Contact angle at the zero crossing of a wetting-balance curve

A wetting balance records the vertical force on a solid specimen dipped into molten solder. At the instant when the trace crosses zero, the downward pull of the meniscus equals the upward push of buoyancy. The contact angle θ₀ at that instant obeys

cos θ₀ = ρ g A d / (P γ),

so it is smaller than a right angle. The right angle itself belongs to another line on the chart, the buoyancy line, which lies below zero. This guide derives both statements. At each "Stop and predict", cover the lines that follow and commit yourself to an answer before you read on.

PREMISES AND CONVENTIONS

1. The specimen is a vertical prism with a flat, horizontal lower end. Its cross-section has area A and a smooth outline of length P.

2. The lower end is held at a depth d > 0. Depth is measured from the level of the bath far from the specimen, not from the contact line.

3. The solder has uniform density ρ and uniform surface tension γ against the surrounding gas. The gas pressure is uniform. The acceleration of gravity is g.

4. At each instant considered, the liquid is treated as being at rest. Its pressure is then hydrostatic and it carries no shear stress. The contact angle may change from one instant to the next, and it need not be the equilibrium angle.

5. The bath is so wide that its surface becomes flat and level far from the specimen.

6. The contact line lies on the side wall, and liquid touches the whole lower end. The contact angle θ is measured through the liquid, has the same value all along the contact line, and satisfies 0 < θ < π.

7. The liquid surface can be described by a height h(x, y) above the far level. Where the surface is depressed, h is negative.

8. The balance is set to zero while the specimen hangs in the gas. The reading F is the change of force after immersion, counted positive downward.

STEP 1. REMOVE WHAT THE ZERO SETTING HAS REMOVED

The weight of the specimen acts before and after immersion, so it cancels from F. The gas pressure can be treated in the same way. Before immersion it acts on every exposed face. After immersion, the dry faces still feel it, while the wetted faces feel the liquid pressure.

The change is therefore described by the pressure in excess of the gas pressure. Call this excess p. It is zero on the dry faces. At height z above the far level, hydrostatic equilibrium in the liquid gives

p = −ρ g z.

The constant in this formula is fixed by the far surface: it is flat, so surface tension causes no pressure jump there, and p = 0 at z = 0.

Stop and predict: the meniscus may climb the wall or be pushed down along it. Does this change the pressure on the lower end?

It does not. The lower end is at z = −d, and the hydrostatic formula gives p = ρ g d there whatever the shape of the meniscus. The resulting force on the lower end is

ρ g A d, directed upward.

This is why d must be counted from the far level.

STEP 2. FIND THE FORCE FROM THE LIQUID AROUND THE SIDE

Consider the liquid that surrounds the specimen between the plane z = −d and the free surface. Let its outer edge be a vertical boundary far away, where the surface is flat. Seen from above, this liquid covers an area S that excludes the specimen.

Define the meniscus volume as

V = ∫ h dS.

It is positive for a net raised volume and negative for a net depressed volume. The volume of the chosen liquid is S d + V, so its weight is ρ g (S d + V).

Stop and predict: which vertical forces hold this liquid up?

Go through its boundaries one by one.

• On the lower plane, the excess pressure ρ g d pushes upward with force ρ g d S.

• On the free surface, the gas contributes no excess pressure.

• At the outer edge, the pressure acts horizontally, the surface tension pulls horizontally, and there is no shear. The vertical force is zero.

• At the inner edge, the specimen may exert an upward force W on the liquid, including its free surface.

The liquid is at rest, so the vertical forces balance:

W + ρ g d S − ρ g (S d + V) = 0.

The two terms with S cancel, leaving

W = ρ g V.

By Newton's third law, the liquid around the side pulls the specimen downward with force ρ g V. The specimen, in this balance, includes its solid surfaces. The specimen thus carries the weight of the meniscus. If the meniscus is depressed, V is negative and the pull becomes an upward push.

Together with Step 1, this gives

F = ρ g V − ρ g A d.

The remaining task is to express V through the contact angle.

STEP 3. TURN THE MENISCUS VOLUME INTO A CONTACT ANGLE

Just beneath the free surface, the hydrostatic excess pressure is −ρ g h. The Young–Laplace law states that surface tension and curvature produce this same pressure difference. To write it compactly, define the horizontal vector

T = ∇h / √(1 + |∇h|²).

With this definition the Young–Laplace law reads

−ρ g h = −γ ∇·T, or ρ g h = γ ∇·T.

The sign can be checked at the top of a rounded bump. There ∇·T is negative, so −γ ∇·T is positive: the pressure is higher on the inner side of the curved surface.

Stop and predict: we want V, the integral of h. Must we first solve this nonlinear equation for the whole surface?

No. Integrate both sides over S. The left side becomes ρ g V. The divergence theorem turns the right side into an integral around the boundaries of S:

ρ g V = γ ∮ T·m ds,

where m is the horizontal unit vector pointing out of S. At the far edge the surface is flat, ∇h vanishes, and in the limit of a wide bath this edge contributes nothing. The outline of the specimen remains.

On that outline, let n be the horizontal unit vector pointing from the solid into the liquid. Since m points out of the liquid region, m = −n. The unit normal of the free surface, pointing into the gas, has horizontal part −T. The angle between this normal and n equals the contact angle, hence

cos θ = −n·T = m·T.

A limiting case confirms the sign. If the liquid surface turns nearly parallel to the wall while rising toward it, its normal turns toward n, and cos θ approaches 1.

The integrand is therefore cos θ all along the outline, whose length is P. This gives

ρ g V = P γ cos θ.

The weight of the meniscus is fixed by the contact angle, the perimeter and the surface tension. No detail of the profile is needed.

STEP 4. TEST THE VOLUME FORMULA ON A SOLVED PROFILE

Take a round wire of radius R and a contact angle close to π/2, so that the slopes are small. To first order in the slope, T has the radial component h′(r), and the surface equation becomes

h″ + h′/r = h/ℓ², with ℓ = √(γ/(ρ g)).

The solution that decays far away is proportional to the modified Bessel function K₀(r/ℓ). Its derivative follows from K₀′(x) = −K₁(x). The wall condition −h′(R) = cos θ then fixes the factor:

h(r) = ℓ cos θ · K₀(r/ℓ) / K₁(R/ℓ).

Stop and predict: what volume should this profile enclose if Step 3 is right?

With P = 2πR, Step 3 demands V = 2πR ℓ² cos θ. Direct integration uses the identity d[x K₁(x)]/dx = −x K₀(x), which gives

∫ x K₀(x) dx from R/ℓ to ∞ = (R/ℓ) K₁(R/ℓ).

Therefore

V = 2π ∫ r h dr = 2π ℓ³ cos θ · (R/ℓ) K₁(R/ℓ) / K₁(R/ℓ) = 2πR ℓ² cos θ.

The Bessel functions cancel, and the two volumes agree.

STEP 5. WRITE THE FORCE LAW AND LOCATE THE BUOYANCY LINE

Insert ρ g V = P γ cos θ into the result of Step 2:

F = P γ cos θ − ρ g A d.

The first term is the vertical pull associated with wetting. The second is the buoyancy of the part of the prism below the far level.

Stop and predict: where does the trace stand when θ = π/2?

At a right angle the cosine is zero and the wetting term vanishes. What remains is

F(π/2) = −ρ g A d.

This value defines the buoyancy line. For d > 0 it lies below the zero line. At this angle the flat surface h = 0 satisfies both the surface equation and the wall condition, so there is no meniscus to carry, but buoyancy still acts.

STEP 6. SET THE FORCE TO ZERO

The condition F = 0 gives P γ cos θ₀ = ρ g A d, and division by P γ yields

cos θ₀ = ρ g A d / (P γ).

Every quantity on the right is positive, so cos θ₀ > 0 and θ₀ < π/2.

Stop and predict: does such an angle exist for every depth?

Within 0 < θ < π, the cosine must be smaller than 1. A zero crossing therefore requires

ρ g A d < P γ.

If this condition is met, the angle is unique, because the cosine decreases steadily from θ = 0 to θ = π.

There is also a picture of the zero crossing in terms of volumes. With F = 0, Step 2 gives V = A d. The meniscus volume then equals the volume of the prism below the far level, and the weight of the raised solder offsets the buoyancy.

STEP 7. READ THE ORDER OF EVENTS ON THE TRACE

At fixed depth, differentiate the force with respect to the angle:

dF/dθ = −P γ sin θ.

This is negative for 0 < θ < π. As the contact angle falls, the force rises.

Stop and predict: the contact angle starts above π/2 and falls continuously to a final value below θ₀. Which line does the trace cross first?

It crosses the buoyancy line first, at θ = π/2. It crosses the zero line later, at the smaller angle θ₀. Between the two crossings the reading is negative although the contact angle is already below a right angle. A negative reading by itself therefore does not show that θ exceeds π/2.

If the final angle lies between θ₀ and π/2, the trace crosses the buoyancy line but never reaches zero.

STEP 8. SPECIALISE TO A ROUND WIRE

For a wire of diameter D, A = πD²/4 and P = πD. Their ratio is A/P = D/4, so

cos θ₀ = ρ g D d / (4 γ).

Stop and predict: if the wire is dipped deeper, does the zero crossing move toward a right angle or away from it?

The cosine grows in proportion to d, so θ₀ becomes smaller and moves away from a right angle. The condition for a crossing becomes

d < 4 γ / (ρ g D).

In the opposite limit, d → 0, the buoyancy line approaches the zero line and θ₀ approaches π/2.

NUMERICAL ILLUSTRATION: A COPPER WIRE IN A MODEL SN-PB BATH

A copper wire of diameter 1 mm is held with its lower end 5 mm below the far level of the solder. The Sn-Pb bath is represented by a model liquid with an assumed density of 8000 kg/m³ and an assumed surface tension of 0.4 N/m. Gravity is taken as 9.81 m/s². The results below belong to this model.

Stop and predict: is the buoyancy small enough for a zero crossing to exist?

The two forces to compare are

ρ g A d = 0.308 mN,
P γ = 1.26 mN.

The first is smaller than the second, so the crossing exists. Their ratio gives

cos θ₀ = 0.245,
θ₀ = 75.8 degrees.

The buoyancy line, where the contact angle is a right angle, lies at F = −0.308 mN. Assigning a right angle to the zero crossing would overstate the contact angle by 14.2 degrees.

At which contact angle does the reading meet each of the two lines? The plot shows F against θ for the model bath and the wire of diameter 1 mm, with its lower end held at d = 5 mm. Followed from large angles to small ones, the curve meets the buoyancy line at the right angle and reaches the zero line only at θ₀ = 75.8 degrees.

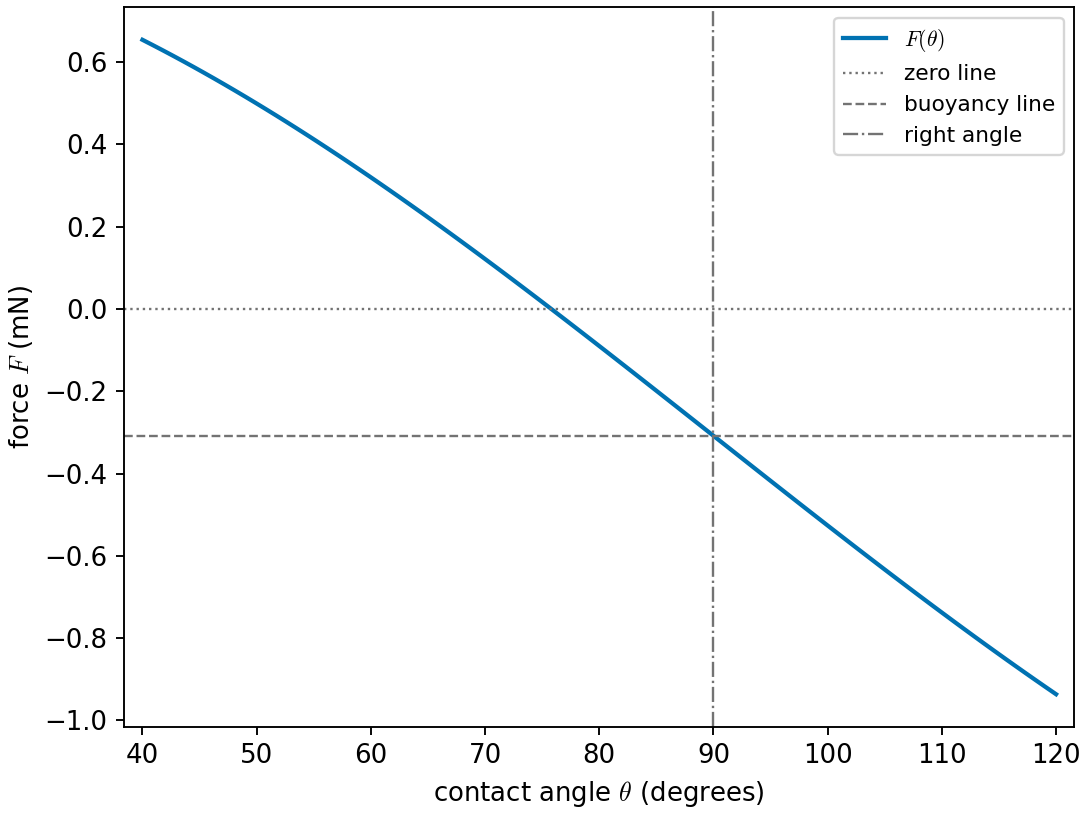

At the zero crossing, the meniscus volume is V = A d = 3.93 mm³. For this wire and this model liquid, a zero crossing requires a depth below 20.4 mm, and the chosen depth satisfies that condition.